When is a nucleus finished? The product-state assumption in TIS and RETIS rates

Crossing λ_B is counted as a completed transition. This page shows where that enters the rate formula, derives the correction for trajectories that cross λ_B and come back, and evaluates it for crystal nucleation in a model amorphous oxide film of a memory cell.

1. Conventions

λ is the progress coordinate. State A is λ < λ_0, and state B is λ ≥ λ_B, with λ_0 < λ_B. Between them lie interfaces λ_1 < λ_2 < … < λ_(M−1), and λ_M = λ_B. Frames are stored at a spacing dt, and crossings are judged on the stored frames.

The overall state 𝒜 contains every frame whose trajectory, followed backwards in time, was in A more recently than in B. A frame in A belongs to 𝒜. The overall state ℬ is defined in the same way with A and B exchanged.

Two kinds of path are cut from the trajectory:

• A [0−] path has one frame at λ ≥ λ_0, then its frames in A, then one frame at λ ≥ λ_0.
• A [0+] path has one frame in A, then its frames between λ_0 and λ_B, then one frame in A or in B.

The path length L counts all frames, both end frames included. The ensemble [i+] contains the [0+] paths that reach λ_i.

2. The rate formula by counting

Premise: the dynamics is stationary and ergodic, so averages can be taken over one very long trajectory. Nothing is assumed about loss of memory between interfaces.

Let N be the number of upward crossings of λ_0 in this trajectory, and let N_i be the number of them whose [0+] path reaches λ_i. Then

   P_A(λ_(i+1)|λ_i) = N_(i+1)/N_i.

With N_0 = N, the product over i telescopes:

   Π_i P_A(λ_(i+1)|λ_i) = N_B/N.

Now the time. Each frame of 𝒜 is an interior frame of one [0−] path or one [0+] path. A path of length L has L − 2 interior frames. The two kinds of path alternate, apart from the excursions in ℬ, so each occurs N times up to an end effect that vanishes for a long trajectory. The time spent in 𝒜 is therefore

   T_𝒜 = N (⟨L_0−⟩ + ⟨L_0+⟩ − 4) dt.

A short example shows the −4. Take λ_0 = 5 and the frames 6, 4, 3, 5, 6, 4. The [0−] path is 6, 4, 3, 5 and the [0+] path is 3, 5, 6, 4. Both have L = 4. One cycle consists of the frames 4, 3, 5, 6, which is 4 + 4 − 4 = 4 frames.

The flux is the number of upward crossings per time in 𝒜:

   Φ_A,0 = N/T_𝒜 = 1/[(⟨L_0−⟩ + ⟨L_0+⟩ − 4) dt].

The rate follows:

   k_AB = N_B/T_𝒜 = Φ_A,0 Π_i P_A(λ_(i+1)|λ_i).   (1)

3. Where the assumption enters

Equation (1) is an identity for the regions A and B as they were drawn. Its numerator N_B counts first arrivals at λ_B. To read k_AB as a nucleation rate, one assumes in addition:

   A trajectory that arrives at λ_B from A goes on to the grown crystal and does not first return to A.

If a cluster reaches λ_B, shrinks back to A and later reaches λ_B again, N_B counts two transitions, although the first attempt produced no crystal.

The RETIS moves do not test this assumption. Path generation stops at the first frame in B, so what follows that frame is never computed. The swap between [i+] and [(i+1)+] does not test it either. Both ensembles give a path the same statistical weight, apart from the condition on the interface it must reach. The Metropolis ratio for exchanging the two paths is thus 1 if both conditions hold after the exchange, and 0 otherwise. The path from [(i+1)+] has already reached λ_i. The swap is therefore accepted when the path from [i+] crosses λ_(i+1). This condition concerns the path up to λ_B and not its future.

4. The correction

Draw a stricter product state C, λ ≥ λ_C, with λ_C > λ_B. The same long trajectory is now analysed with the pair A, C. Define two quantities for trajectories that have just arrived at λ_B from A:

• r is the fraction that returns to A before reaching λ_C.
• t_B is the mean time from the first frame in B, that frame included, up to but excluding the first frame in A or C. An arrival that lands directly in C contributes zero.

The upward crossings of λ_0 are the same events in both analyses, so N is unchanged. Two counts change.

First, of the N_B arrivals at λ_B, only the fraction 1 − r reaches λ_C:

   N_C = N_B (1 − r).

Second, the frames between the arrival at λ_B and the decision for A or C used to belong to ℬ. They now belong to the overall state of A:

   T_𝒜′ = T_𝒜 + N_B t_B = T_𝒜 (1 + k_AB t_B).

Dividing the two lines gives

   k_AC = k_AB (1 − r)/(1 + k_AB t_B).   (2)

This holds under the premise of section 2, with no Markov assumption. To first order in r and k_AB t_B,

   k_AC ≈ k_AB (1 − r − k_AB t_B).   (3)

The two terms have different origins. The term r removes false successes from the numerator. The term k_AB t_B lengthens the waiting time in the denominator. In RETIS language, the second term is the change of ⟨L_0+⟩: the [0+] paths that used to stop at λ_B now run on to A or C.

5. A nucleation model

The model follows one crystalline cluster of n formula units in an amorphous oxide film at constant temperature, with λ = n. Its free energy in units of kT is

   F(n) = −a n + b n^(2/3).

The assumed driving term is a = 1 and the assumed interface term is b = 4.5. Setting F′(n) = 0 gives the critical size and the barrier height:

   n* = (2b/3a)³ = 27
   F(n*) = a n*/2 = 13.5

From one frame to the next, n changes by at most one unit, with the probabilities

   u(n) = w exp{−[F(n+1) − F(n)]/2}   for n → n+1
   d(n) = w exp{−[F(n−1) − F(n)]/2}   for n → n−1.

With the remaining probability n stays as it is. The assumed prefactor is w = 0.1, and the assumed frame spacing is dt = 1 ps. The size n = 1 has no downward step, and n = 300 has no upward step, so the chain is stationary and ergodic. The step probabilities satisfy detailed balance:

   e^(−F(n)) u(n) = e^(−F(n+1)) d(n+1).

The chosen boundaries are λ_0 = 5, λ_B = 35 and λ_C = 70. The first product boundary thus lies 8 units beyond the critical size.

6. Return probability of the model

Let h(n) be the probability that a cluster of size n reaches λ_0 − 1 before λ_C. Conditioning on the next change of size gives, between these two ends,

   u(n)[h(n) − h(n+1)] = d(n)[h(n−1) − h(n)].

Multiply by e^(−F(n)) and use detailed balance on the right-hand side. The quantity

   e^(−F(n)) u(n)[h(n) − h(n+1)]

then has the same value at n and at n − 1, so it is constant. Hence h(n) − h(n+1) is proportional to e^(F(n))/u(n), which is in turn proportional to

   R(n) = exp{[F(n) + F(n+1)]/2}.

The end values are h(λ_0 − 1) = 1 and h(λ_C) = 0. Summing the differences from λ_B to λ_C, and dividing by their sum over the whole range, gives

   r = h(λ_B) = Σ_(n=λ_B to λ_C−1) R(n) / Σ_(n=λ_0−1 to λ_C−1) R(n).   (4)

The prefactor w cancels: faster attachment and detachment by a common factor leaves r unchanged.

The crossing probabilities follow from the same solution. With S(λ) = Σ_(n=λ_0−1 to λ−1) R(n),

   P_A(λ_(i+1)|λ_i) = S(λ_i)/S(λ_(i+1)).

7. Size of the correction

Start with the uncorrected rate. Mean path lengths follow from linear equations. If τ(n) is the mean number of frames spent inside a region before leaving it, counted from a frame at n, then

   [u(n) + d(n)] τ(n) − u(n) τ(n+1) − d(n) τ(n−1) = 1,

with τ = 0 outside the region and the downward terms absent at n = 1. The interior of a [0−] path starts at n = λ_0 − 1, and that of a [0+] path at n = λ_0. Adding two end frames to each mean gives

   ⟨L_0−⟩ = 893 frames
   ⟨L_0+⟩ = 17.2 frames
   Φ_A,0 = 1.10 × 10⁹ s⁻¹.

With intermediate interfaces at 15 and 25, the crossing probabilities are

   P_A(15|5) = 0.00305
   P_A(25|15) = 0.132
   P_A(35|25) = 0.465.

Their product is 1.87 × 10⁻⁴, and equation (1) gives

   k_AB = 2.06 × 10⁵ s⁻¹.

Now drop the assumption. Equation (4) and the linear equations for the region between A and C give

   r = 0.243
   t_B = 1.72 ns
   k_AB t_B = 3.54 × 10⁻⁴.

The waiting-time term is less than one hundredth of the return term. Equation (2) gives

   k_AC = 1.56 × 10⁵ s⁻¹.

The original rate was too large by the factor k_AB/k_AC = 1.32.

A direct calculation confirms this value. Each visit to the overall state of A starts at n = λ_0 − 1, because n changes by one unit at a time, and it ends on arrival at the product state. The rate is therefore the inverse of the mean duration of a visit. Solving the linear equations for all sizes from 1 to λ_C − 1 gives a mean duration of 6.41 μs. Its inverse is 1.56 × 10⁵ s⁻¹, in agreement with equation (2).

The same question can be put to λ_C. The probability of returning from λ_C to A before growing to n = 300 is 1.33 × 10⁻⁴, which is less than one hundredth of r. In this model, λ_C meets the assumption that λ_B violates.

8. How r depends on the position of λ_B

Near its maximum, F is approximated by a parabola:

   F(n) ≈ F(n*) − (n − n*)²/(2σ²), with σ² = −1/F″(n*) = 3n*/a.

Here σ = 9 units. Replace the sums in equation (4) by integrals and extend their outer limits to ±∞. The result is

   r ≈ ½ erfc[(λ_B − n*)/(σ√2)].   (5)

At λ_B = n*, this gives r = ½: half of all arrivals at the critical size return. The table compares equations (4) and (5) at fixed λ_C. The last column is the overcount factor from the return term alone.

λ_B | r, sum (4) | r, parabola (5) | 1/(1 − r), from (4)
30 | 0.429 | 0.369 | 1.75
35 | 0.243 | 0.187 | 1.32
40 | 0.118 | 0.0743 | 1.13
50 | 0.0188 | 0.00530 | 1.02

The return probability falls as λ_B moves outwards, because the numerator of equation (4) loses positive terms while its denominator stays the same.

The parabola gives the smaller r in every row. The reason is the third derivative, F‴(n) = (8/27) b n^(−7/3), which is positive. By Taylor's theorem, F lies above the parabola for n > n* and below it for n < n*. The true barrier thus has more weight on the large-n side, where returning clusters have to climb. A boundary placed with equation (5) would leave more returns in this model than intended.

How far beyond the critical size must λ_B lie before returns to A become rare? The plot shows r against λ_B from equation (4), with straight lines between whole sizes, and from equation (5), for a = 1, b = 4.5 and λ_C = 70. The sum falls from 0.243 at the chosen λ_B = 35 to 0.0188 at λ_B = 50, and it lies above the parabola result over the whole range shown.

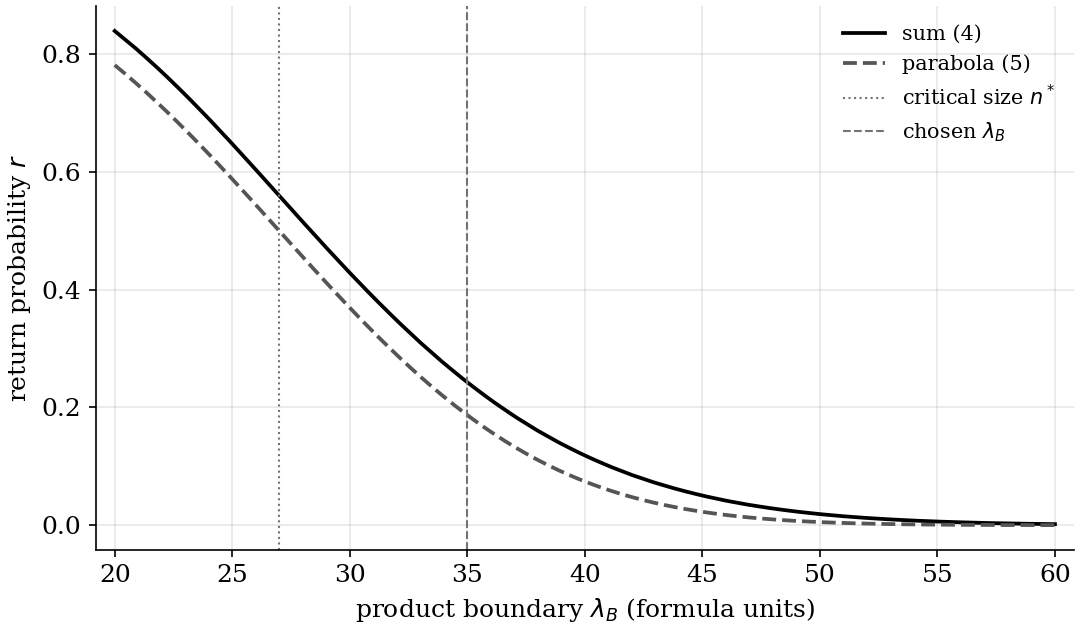

9. Measuring the correction in a RETIS run

Equation (2) does not need the chain model. There are two ways to obtain r from the dynamics itself.

Continue the reactive paths. Take paths from the last ensemble, [(M−1)+], that end in B. Continue each one from its final frame, with its velocities, until it reaches A or λ_C. These paths arrive at λ_B with the correct distribution, so the fraction that returns estimates r. The mean duration of the continuations, counted as in section 4, estimates t_B.

For K statistically independent continuations, the number reaching λ_C is binomial. The relative standard error of the estimated success fraction q = 1 − r is

   ε = √[(1 − q)/(qK)], so K = (1 − q)/(q ε²).

For the model's value of q and a target of ε = 0.05, this gives K ≈ 128.

Or move the product state. Treat λ_B as an ordinary interface, add its path ensemble, and let λ_C be the new end. The [0+] and [i+] paths then run until they reach A or C. The product in equation (1) gains the factor P_A(λ_C|λ_B) = 1 − r, and the longer [0+] paths put the t_B term into Φ_A,0. Equation (1) with the new boundaries then gives k_AC directly. Applying equation (2) as well would count the correction twice.